# Logarithmic failure of Knudsen diffusion in an infinitely long trench

## 1. Premises and conventions

A trench has parallel vertical sidewalls a distance $w$ apart, depth $L$, and infinite length along the third axis. The model rests on these premises.

1. Molecules do not collide with each other inside the trench (free-molecular flow).
2. A molecule that strikes a sidewall is re-emitted there with the cosine law, independent of its arrival direction. None is lost on the sidewalls.
3. The bottom captures every molecule that reaches it.
4. The gas above the mouth is uniform and isotropic. A molecule that leaves through the mouth does not return.

The transmission $\mathcal T$ is the probability that a molecule entering the mouth is captured at the bottom. Depths are measured from the mouth in units of $w$; thus $x$ runs from 0 to $\ell=L/w$. The claim is

$$\mathcal T=\frac{w}{L}\left[\ln\frac{L}{w}+O(1)\right],\qquad \frac Lw\to\infty .$$

## 2. Hop-length density

Split an emission direction into an angle $\theta$ from the wall normal, taken in the cross-section plane, and an elevation $\varphi$ out of that plane. The cosine to the normal is $\cos\varphi\cos\theta$ and the solid angle is $\cos\varphi\,d\varphi\,d\theta$. The density of $\theta$ is therefore

$$\frac{\cos\theta}{\pi}\int_{-\pi/2}^{\pi/2}\cos^2\varphi\,d\varphi=\frac{\cos\theta}{2}.$$

The opposite wall is reached at axial displacement $s=\tan\theta$. With $d\theta/ds=1/(1+s^2)$, the hop density is

$$K(s)=\frac{1}{2(1+s^2)^{3/2}},\qquad \int_{-\infty}^{\infty}K\,ds=1 .$$

Its variance, truncated at $|s|=\Lambda$, is

$$\int_{-\Lambda}^{\Lambda}s^2K\,ds=\operatorname{asinh}\Lambda-\frac{\Lambda}{\sqrt{1+\Lambda^2}} .$$

This grows as $\ln\Lambda$, so the hop-length variance on unbounded walls diverges. The next sections show what this does to a trench of finite depth.

Two functions recur for $x\ge0$:

$$b(x)=\sqrt{1+x^2}-x,\qquad a(x)=\int_x^\infty K\,ds=\frac12\left(1-\frac{x}{\sqrt{1+x^2}}\right).$$

They obey $b'=-2a$ and $b(\infty)=0$. Integration by parts then gives the mean overshoot

$$\int_x^\infty (s-x)K(s)\,ds=\int_x^\infty a\,ds=\frac{b(x)}{2}. \tag{1}$$

## 3. Capture probability and transmission

Let $q(x)$ be the probability that a molecule leaving a sidewall at depth $x$ is eventually captured at the bottom. By symmetry it is the same for both walls. Imagine the walls extended beyond both ends. A hop that would land at $x'<0$ leaves through the mouth; one that would land at $x'>\ell$ strikes the bottom. Set $q=0$ for $x<0$ and $q=1$ for $x>\ell$. Conditioning on the next hop gives

$$q(x)=(Kq)(x),\quad 0<x<\ell,\qquad (Kf)(x)=\int_{-\infty}^{\infty}K(x-x')f(x')\,dx'. \tag{2}$$

Next, the mouth. Entering molecules are uniform across the width and have in-plane density $\tfrac12\cos\theta$ about the depth axis. At depth $x$ the lateral displacement is $x\tan\theta$, so a fraction $1-x|\tan\theta|$ of the entry points still has no wall hit, as long as this is positive. The fraction that reaches depth $x$ without a wall hit is

$$\int_0^{\arctan(1/x)}\cos\theta\,(1-x\tan\theta)\,d\theta=\sqrt{1+x^2}-x=b(x).$$

The first wall hit thus has density $-b'(x)=2a(x)$, both walls counted, and the direct contribution is $b(\ell)$:

$$\mathcal T=b(\ell)+2\int_0^\ell a(x)\,q(x)\,dx. \tag{3}$$

## 4. Transmission as a quadratic form

Define

$$\mathcal E(f,g)=\iint K(x-x')\,[f(x')-f(x)]\,[g(x')-g(x)]\,dx\,dx'$$

over the whole plane. It is used for bounded functions that are constant on $x<0$ and constant on $x>\ell$. The integral then converges: pairs on the same outer side contribute nothing, pairs on opposite outer sides have total weight $b(\ell)$ by (1), and all other pairs have a member in a finite interval.

**Orthogonality.** Let $h$ be bounded and vanish outside $[0,\ell]$. Expanding the bracket in $h$ and exchanging $x$ and $x'$ in one term gives

$$\mathcal E(f,h)=2\int_0^\ell h\,(f-Kf)\,dx. \tag{4}$$

With (2), $\mathcal E(q,h)=0$.

**Transmission.** Let $\vartheta(x)$ be 0 for $x<0$ and 1 for $x>0$. Then $q-\vartheta$ vanishes outside $[0,\ell]$, so $\mathcal E(q,q)=\mathcal E(q,\vartheta)$. In the latter, the contributing pairs have one member on each side of $x=0$. Each pair occurs in two orders, and $q=0$ on the negative side. Hence

$$\mathcal E(q,\vartheta)=2\int_0^\infty a\,q\,dx=2\int_0^\ell a\,q\,dx+b(\ell)=\mathcal T .$$

Therefore

$$\mathcal T=\mathcal E(q,q). \tag{5}$$

## 5. The linear profile gives an upper bound

Fick's law with a constant diffusivity has a linear profile between fixed end values. Use it as a trial function: $u=x/\ell$ on $[0,\ell]$, $u=0$ above the mouth, $u=1$ below the bottom. Write $q=u+h$, where $h$ vanishes outside $[0,\ell]$. Since $\mathcal E(q,h)=0$,

$$\mathcal E(u,u)=\mathcal E(q-h,q-h)=\mathcal T+S,\qquad S=\mathcal E(h,h)\ge0. \tag{6}$$

So $\mathcal T\le\mathcal E(u,u)$. To evaluate the bound, group pairs by separation $s>0$:

$$\mathcal E(u,u)=\int_0^\infty\frac{m(s)}{(1+s^2)^{3/2}}\,ds,\qquad m(s)=\int_{-\infty}^\infty[u(x+s)-u(x)]^2dx .$$

The difference $u(x+s)-u(x)$ is a trapezoid in $x$.

- For $s\le\ell$ it has height $s/\ell$, a plateau of length $\ell-s$ and two ramps of length $s$. A ramp contributes one third of its length times the squared height, so $m=s^2/\ell-s^3/(3\ell^2)$.
- For $s\ge\ell$ it has height 1, a plateau of length $s-\ell$ and two ramps of length $\ell$, so $m=s-\ell/3$.

With $g=\sqrt{1+\ell^2}$, the four integrals needed are

$$\int_0^\ell\frac{s^2\,ds}{(1+s^2)^{3/2}}=\operatorname{asinh}\ell-\frac{\ell}{g},\qquad \int_0^\ell\frac{s^3\,ds}{(1+s^2)^{3/2}}=g+\frac1g-2,$$

$$\int_\ell^\infty\frac{s\,ds}{(1+s^2)^{3/2}}=\frac1g,\qquad \int_\ell^\infty\frac{ds}{(1+s^2)^{3/2}}=1-\frac{\ell}{g}.$$

Inserting them, the terms $\mp1/g$ cancel. Using $\ell^2/g=g-1/g$ in the rest gives

$$U(\ell)\equiv\mathcal E(u,u)=\frac{\operatorname{asinh}\ell}{\ell}+\frac{g-\ell}{3}-\frac{2(g-1)}{3\ell^2}. \tag{7}$$

For large $\ell$, $\operatorname{asinh}\ell-\ln\ell\to\ln2$, $\ell(g-\ell)\to\tfrac12$ and $(g-1)/\ell\to1$. Hence

$$\ell\,U(\ell)=\ln\ell+\ln2-\tfrac12+o(1). \tag{8}$$

The logarithm comes from the term $s^2/\ell$ in $m(s)$, whose contribution to $U$ is $1/\ell$ times the hop variance truncated at the trench depth, $\Lambda=\ell$.

## 6. The defect $S$ carries no logarithm

An upper bound alone does not fix the asymptotics. It remains to show that $S$ is at most of order $1/\ell$.

**Residual of the linear profile.** Averaging the unclamped line $x/\ell$ over a hop returns $x/\ell$, because $K$ is even and has a finite first absolute moment. Clamping at 0 raises the average and clamping at 1 lowers it, each by a mean overshoot from (1):

$$(Ku)(x)=\frac{x}{\ell}+\frac{b(x)-b(\ell-x)}{2\ell},\qquad 0<x<\ell .$$

From $\mathcal E(q,h)=0$ follows $S=-\mathcal E(u,h)$, and (4) gives

$$S=\frac1\ell\int_0^\ell h(x)\,[b(x)-b(\ell-x)]\,dx. \tag{9}$$

**Lower bound on $S$.** In $\mathcal E(h,h)$ keep the pairs with one member inside $[0,\ell]$ and one outside, where $h=0$. They occur in two orders, and the discarded pairs contribute nonnegative amounts:

$$S\ge2\int_0^\ell h^2V\,dx,\qquad V(x)=a(x)+a(\ell-x). \tag{10}$$

**Combination.** Apply the Cauchy–Schwarz inequality to (9) with weight $V$, then use (10):

$$S\le\frac1\ell\left(\int_0^\ell h^2V\,dx\right)^{1/2}Q^{1/2}\le\frac1\ell\left(\frac{S}{2}\right)^{1/2}Q^{1/2},\qquad Q=\int_0^\ell\frac{[b(x)-b(\ell-x)]^2}{V(x)}\,dx .$$

Hence

$$S\le\frac{Q}{2\ell^2}. \tag{11}$$

**Size of $Q$.** Put $x=\sinh t$. Then $b=e^{-t}$ and $a=e^{-t}/(2\cosh t)$, so

$$\frac{b^2}{a}=2e^{-t}\cosh t=1+b^2\le2 .$$

Both $b(x)$ and $b(\ell-x)$ are positive, so their squared difference is at most the larger of their squares. The denominator $V$ is at least the $a$ with the same argument as that larger $b$. The integrand of $Q$ is therefore at most 2, which gives $Q\le2\ell$ and $S\le1/\ell$.

## 7. Result

Equations (6) and (11) bracket the transmission at every $\ell>0$:

$$U(\ell)-\frac{Q(\ell)}{2\ell^2}\le\mathcal T\le U(\ell),\qquad \frac{Q(\ell)}{2\ell^2}\le\frac1\ell. \tag{12}$$

With (8), $\ell\mathcal T=\ln\ell+O(1)$. In the original lengths,

$$\boxed{\;\mathcal T=\frac wL\left[\ln\frac Lw+O(1)\right],\qquad \frac{\mathcal T}{(w/L)\ln(L/w)}\to1\;}$$

## 8. No depth-independent Knudsen diffusivity

Let the gas above the mouth have density $n$ and mean speed $\bar v$. The incident flux is $n\bar v/4$ and the captured flux per cross-section area is $J=\mathcal Tn\bar v/4$. Suppose a diffusion solver reproduces $J$ with a constant diffusivity $\mathcal D$ and depth-independent transfer velocities $k_0$ and $k_L$ at mouth and bottom:

$$J=k_0(n-n_0)=\mathcal D\,\frac{n_0-n_L}{L}=k_Ln_L .$$

Here $n_0$ and $n_L$ are the densities just inside the two ends. Eliminating them gives

$$\frac1{\mathcal T}=\frac{\bar v}{4}\left(\frac1{k_0}+\frac1{k_L}+\frac{L}{\mathcal D}\right)\quad\Rightarrow\quad \frac Lw\mathcal T\to\frac{4\mathcal D}{\bar vw}\quad(L\to\infty).$$

The right side is finite, whereas (12) makes the left side grow as $\ln(L/w)$. No constant $\mathcal D$ satisfies both, whatever the end conditions $k_0$ and $k_L$.

The diffusivity that Fick's law needs for the full density drop, $J=\mathcal D_{\rm eff}\,n/L$, depends on depth:

$$\mathcal D_{\rm eff}(L)=\frac{\bar vL\mathcal T}{4}=\frac{\bar vw}{4}\left[\ln\frac Lw+O(1)\right]. \tag{13}$$

Refining the mesh of a constant-$\mathcal D$ solver does not remove this discrepancy, because it belongs to the differential equation being discretised.

## 9. Numerical illustration: Cl$_2$ in a silicon trench

Take a trench 50 nm wide and 5000 nm deep, so $\ell=$ 100. The gas and walls are at 300 K and the Cl$_2$ mass is 70.9 amu. Premises 1 to 4 are assumed for the gas and the silicon surfaces, so the results are those of the model.

The mean speed is $\bar v=\sqrt{8k_BT/(\pi m)}=$ 299 m/s. Evaluating (12), with $Q$ integrated numerically, and (13), for this trench and for one of the same width but 500 nm deep:

| Depth (nm) | Lower bound on $\mathcal T$ | Upper bound on $\mathcal T$ | $\mathcal D_{\rm eff}$ range (cm$^2$/s) |
|---|---|---|---|
| 500 | 0.231 | 0.256 | 0.0865 to 0.0958 |
| 5000 | 0.0458 | 0.0480 | 0.172 to 0.180 |

For the deeper trench the leading term $(w/L)\ln(L/w)$ is 0.0461, which lies inside the bracket.

The two ranges of $\mathcal D_{\rm eff}$ do not overlap. If $\mathcal D_{\rm eff}$ is fitted in the shallower trench and inserted into $J=\mathcal D_{\rm eff}\,n/L$ for the deeper one, the predicted Cl$_2$ flux at the bottom is too small by a factor between 1.79 and 2.08.

Trench depth $L$ is varied on a logarithmic axis in the figure, which shows the bounds on $\mathcal D_{\rm eff}$ from (12) and (13) for Cl$_2$ at a fixed width of 50 nm and a temperature of 300 K. Both bounds rise almost as straight lines, as the logarithm in (13) requires. The horizontal line marks the largest value allowed in the trench 500 nm deep; where the lower bound lies above it, no diffusivity fitted in that trench is large enough.

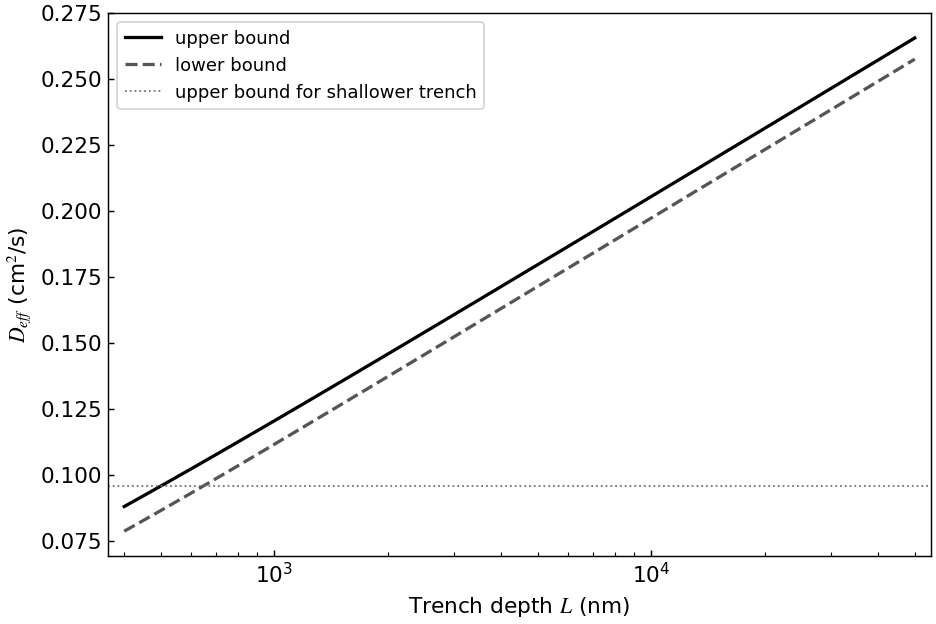

